\section*{Random deposition: bare fraction and rms roughness}

\noindent\textbf{Statement.} A lattice of $N$ sites starts bare and flat, at height zero. In each deposition cycle every site receives either nothing or one layer unit of height $d$. It receives the unit with probability $p$, where $0<p<1$, independently of all other sites and all other cycles. After $n$ cycles, in the limit of a large lattice, the bare substrate fraction and the rms roughness are
\begin{equation}
\theta_n=(1-p)^n,\qquad w_n=d\sqrt{np(1-p)} .
\label{eq:result}
\end{equation}

\paragraph{1. ``Receives the unit with probability $p$.''}
Let $X_{ik}=1$ if site $i$ receives a unit in cycle $k$, and $X_{ik}=0$ otherwise. The height of site $i$ after $n$ cycles is
\begin{equation}
H_i=d\sum_{k=1}^{n}X_{ik}.
\label{eq:height}
\end{equation}
Angle brackets denote the average over many realisations of the whole deposition. Since $X_{ik}$ takes the value 1 with probability $p$ and the value 0 with probability $1-p$, its average is $\langle X_{ik}\rangle=p$, and therefore
\begin{equation}
\mu\equiv\langle H_i\rangle=npd .
\label{eq:mean}
\end{equation}
Define one monolayer as one unit on every site. The mean growth per cycle is then $p$ monolayers, so a growth per cycle quoted in monolayers is the probability $p$ itself. Independence between cycles carries a second premise with it: the height already present at a site does not alter $p$. A bare site and a covered site accept the next unit with the same probability.

\paragraph{2. ``Bare'': where the power $n$ comes from.}
Units are never removed, so site $i$ is bare after $n$ cycles exactly when $X_{i1}=X_{i2}=\dots=X_{in}=0$. Each of these events has probability $1-p$, and independence between cycles turns their joint probability into a product:
\begin{equation}
P(H_i=0)=\prod_{k=1}^{n}P(X_{ik}=0)=(1-p)^n .
\label{eq:bare}
\end{equation}
The same product follows cycle by cycle. A site that is bare after $k$ cycles stays bare in the next one with probability $1-p$, so $\theta_{k+1}=(1-p)\theta_k$ with $\theta_0=1$. This recursion uses the acceptance probability of bare sites and makes no use of that of covered sites. The roughness in \eqref{eq:result} uses both.

\paragraph{3. ``Fraction'': from one site to the lattice.}
Equation \eqref{eq:bare} is a probability for one site, whereas a fraction is a property of one deposited surface. Let $B_i=1$ if site $i$ is bare and $B_i=0$ otherwise. The bare fraction of a given surface is
\begin{equation}
\Theta=\frac1N\sum_{i=1}^{N}B_i,\qquad
\langle\Theta\rangle=\frac1N\sum_{i=1}^{N}\langle B_i\rangle=\theta_n .
\end{equation}
The average of a sum is the sum of the averages whether or not the sites are independent, so this step needs no independence between sites. The scatter of $\Theta$ about its average does need it. Because $B_i^2=B_i$, each $B_i$ has variance $\theta_n-\theta_n^2$. For independent sites the variances add, and the prefactor $1/N$ enters squared:
\begin{equation}
\operatorname{Var}\Theta=\frac{1}{N^2}\,N\,\theta_n(1-\theta_n)=\frac{\theta_n(1-\theta_n)}{N}.
\label{eq:varbare}
\end{equation}
Chebyshev's inequality then gives, for any $\varepsilon>0$,
\begin{equation}
P\left(|\Theta-\theta_n|\ge\varepsilon\right)\le\frac{\theta_n(1-\theta_n)}{N\varepsilon^2},
\end{equation}
which tends to zero as $N\to\infty$. In this sense the bare fraction of a single large surface is $(1-p)^n$.

\paragraph{4. Why the bare fraction is not $1-np$.}
The expression $1-np$ subtracts all deposited material from the bare area, as if every unit landed on bare substrate. In cycle $k+1$ the mean fraction of sites that become newly covered is $\theta_k-\theta_{k+1}=p\,\theta_k$. The remaining units, $p(1-\theta_k)$ per site, land on covered sites. Summing the newly covered fractions with the geometric series gives
\begin{equation}
\sum_{k=0}^{n-1}p(1-p)^k=p\,\frac{1-(1-p)^n}{1-(1-p)}=1-(1-p)^n ,
\label{eq:coverage}
\end{equation}
the covered fraction. Each covered site holds one unit in its first layer, so the mean amount of material above the first layer, in units per site, is
\begin{equation}
np-\left[1-(1-p)^n\right].
\end{equation}
This is zero for $n=1$ and positive for $n\ge2$, since from the second cycle on some units land on covered sites. It is the amount by which $1-np$ falls short of the true bare fraction.

Subtracting only the units that land on bare substrate replaces $1-np$ by $(1-p)^n$; both expressions are plotted against $n$ for $p=0.15$, with continuous lines joining the whole cycles. They agree at $n=0$ and $n=1$, and from the second cycle on the gap between them is the material above the first layer. The straight line becomes negative beyond $n=1/p=6.67$, while the true bare fraction flattens and stays positive.

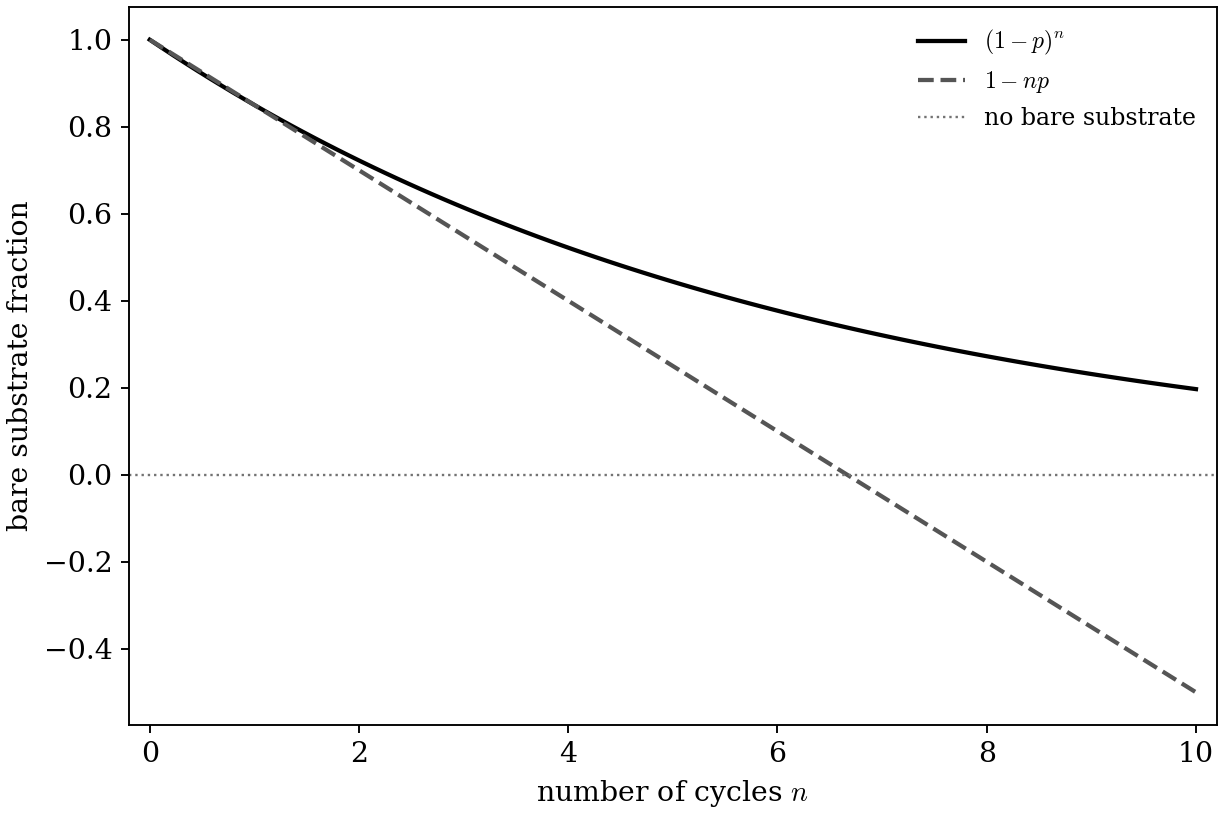

\paragraph{5. The factor $p(1-p)$: variance of one column.}
Since $X_{ik}$ is 0 or 1, $X_{ik}^2=X_{ik}$, and
\begin{equation}
\operatorname{Var}X_{ik}=\langle X_{ik}^2\rangle-\langle X_{ik}\rangle^2=p-p^2=p(1-p).
\end{equation}
For the sum \eqref{eq:height}, write $\delta_{ik}=X_{ik}-p$, which has zero average. Then
\begin{equation}
\sigma^2\equiv\langle(H_i-\mu)^2\rangle
=d^2\sum_{k=1}^{n}\langle\delta_{ik}^2\rangle
+d^2\sum_{k\ne l}\langle\delta_{ik}\delta_{il}\rangle .
\end{equation}
For $k\neq l$ the two factors belong to different cycles and are independent, so $\langle\delta_{ik}\delta_{il}\rangle=\langle\delta_{ik}\rangle\langle\delta_{il}\rangle=0$. The $n$ diagonal terms remain:
\begin{equation}
\sigma^2=d^2np(1-p).
\label{eq:sigma}
\end{equation}
The factor $1-p$ expresses that a unit placed with certainty creates no height difference: as $p\to1$ at fixed $n$, every site grows in every cycle and $\sigma\to0$.

The full height distribution contains both results. A given sequence of $j$ successes and $n-j$ failures has probability $p^j(1-p)^{n-j}$, and there are $\binom nj$ such sequences, so
\begin{equation}
P(H_i=jd)=\binom nj p^j(1-p)^{n-j}.
\label{eq:binomial}
\end{equation}
Its term $j=0$ is the bare fraction, and its variance, multiplied by $d^2$, is \eqref{eq:sigma}.

\paragraph{6. ``Rms roughness'': a variance over realisations is not yet a roughness.}
Equation \eqref{eq:sigma} compares one site in many depositions. Roughness compares many sites in one deposition, and it is measured from the mean height of that same surface. With $\bar H=N^{-1}\sum_iH_i$, the squared roughness of one surface is
\begin{equation}
W^2=\frac1N\sum_{i=1}^{N}(H_i-\bar H)^2=\frac1N\sum_{i=1}^{N}H_i^2-\bar H^2 ,
\label{eq:W}
\end{equation}
where the second form follows on expanding the square and using $\sum_iH_i=N\bar H$. The two averages needed are
\begin{equation}
\langle H_i^2\rangle=\sigma^2+\mu^2,\qquad
\langle\bar H^2\rangle=\frac{\sigma^2}{N}+\mu^2 .
\end{equation}
The second holds because the sites are independent, so that $\bar H$ has variance $N\sigma^2/N^2$. Subtraction gives
\begin{equation}
\langle W^2\rangle=\left(1-\frac1N\right)\sigma^2 .
\label{eq:finite}
\end{equation}
The term $1/N$ arises because $\bar H$ follows the fluctuations of its own surface.

A single large surface also has this roughness. The $H_i$ are independent, identically distributed and bounded by $nd$. By the weak law of large numbers $\bar H\to\mu$ and $N^{-1}\sum_iH_i^2\to\sigma^2+\mu^2$ in probability as $N\to\infty$ at fixed $n$. By \eqref{eq:W}, $W^2\to\sigma^2$, and since the square root is continuous, $W\to\sigma=d\sqrt{np(1-p)}$. This completes \eqref{eq:result}.

\paragraph{7. ``Independently of all other sites'': what the phrase does.}
Suppose instead that one draw per cycle decides for the whole lattice, so that $X_{ik}$ has the same value for all $i$. Each column still has the distribution \eqref{eq:binomial} and the variance \eqref{eq:sigma}. Yet all heights are equal, $W=0$ in every realisation, and the surface is either entirely bare or entirely covered. The column variance therefore becomes a roughness through the independence of the sites.

The same independence removes any lateral length from the surface. For two different sites $i$ and $j$ the means cancel and the variances add:
\begin{equation}
\langle(H_i-H_j)^2\rangle=2\sigma^2=2d^2np(1-p),
\label{eq:pair}
\end{equation}
whatever the distance between them. If the lattice is divided into blocks of $M$ sites and each block is replaced by its average height, the block heights are independent with variance $\sigma^2/M$. The argument of comment 6, applied to many blocks, gives the averaged map a roughness $\sigma/\sqrt M$. A value of $w_n$ therefore refers to heights resolved site by site.

\paragraph{8. Comparing processes at equal thickness.}
Changing $p$ at fixed $n$ also changes the amount of material. To compare at equal mean thickness, eliminate $n=\mu/(pd)$ by \eqref{eq:mean}:
\begin{equation}
w=\sqrt{(1-p)\,d\,\mu},\qquad
\theta=\exp\left[-\frac{\mu}{d}\,g(p)\right],\qquad
g(p)=-\frac{\ln(1-p)}{p}.
\label{eq:thickness}
\end{equation}
The function $g$ has the integral form
\begin{equation}
g(p)=\int_0^1\frac{dy}{1-py},
\label{eq:g}
\end{equation}
as integration of the right-hand side confirms. For $0<y<1$ the integrand exceeds 1 and increases with $p$. Hence $g(p)>1$, and $g$ increases with $p$. At equal mean thickness, the process with the smaller $p$ leaves more bare substrate and a rougher surface. As $p\to0$ at fixed $\mu$, with $n$ growing as $1/p$, $g\to1$ and
\begin{equation}
\theta\to e^{-\mu/d},\qquad w\to\sqrt{d\mu}.
\end{equation}
For every $p$ between 0 and 1 the bare fraction lies below $e^{-\mu/d}$.

\paragraph{9. When is the film closed?}
Since $p<1$, $(1-p)^n$ is positive for every finite $n$, so closure needs a criterion that includes the lattice size. All $N$ independent sites are covered with probability
\begin{equation}
P_{\rm closed}=\left[1-(1-p)^n\right]^N .
\label{eq:closed}
\end{equation}
Require $P_{\rm closed}\ge q$ with $0<q<1$. Taking the $N$th root and rearranging gives $(1-p)^n\le1-q^{1/N}$. Take logarithms and divide by $\ln(1-p)$, which is negative and reverses the inequality:
\begin{equation}
n\ge\frac{\ln\left(1-q^{1/N}\right)}{\ln(1-p)} .
\label{eq:nclosed}
\end{equation}
The required number of cycles is the smallest integer that satisfies this condition.

\paragraph{10. Numbers for HfO$_2$ on chemical oxide.}
Take a model HfO$_2$ process with a growth per cycle of 0.15 monolayer on chemical oxide. By comment 1, $p=0.15$, with the same value on bare oxide and on deposited HfO$_2$. The layer unit has an assumed height $d=0.3$~nm, and the lattice has $N=10000$ sites.

After $n=20$ cycles the mean thickness is $npd=0.900$~nm. The bare fraction is
\begin{equation}
\theta_n=(1-p)^n=0.0388,
\end{equation}
which is an average of 388 bare sites with a standard deviation, from \eqref{eq:varbare}, of $\sqrt{N\theta_n(1-\theta_n)}=19.3$ sites. The small-$p$ limit at the same thickness, $e^{-\mu/d}=0.0498$, is larger, as comment 8 requires. The expression $1-np$ would give the impossible value $-2$.

The roughness is
\begin{equation}
w_n=d\sqrt{np(1-p)}=0.479\ \text{nm},
\end{equation}
and the finite-lattice factor $\sqrt{1-1/N}$ from \eqref{eq:finite} is 0.99995.

For a probability $q=0.9$ that no site of this lattice is bare, \eqref{eq:nclosed} requires 71 cycles. The mean thickness is then 3.19~nm and the roughness 0.903~nm. Between the two cycle counts the bare fraction falls while the roughness rises: in this model, closing the film does not smooth it.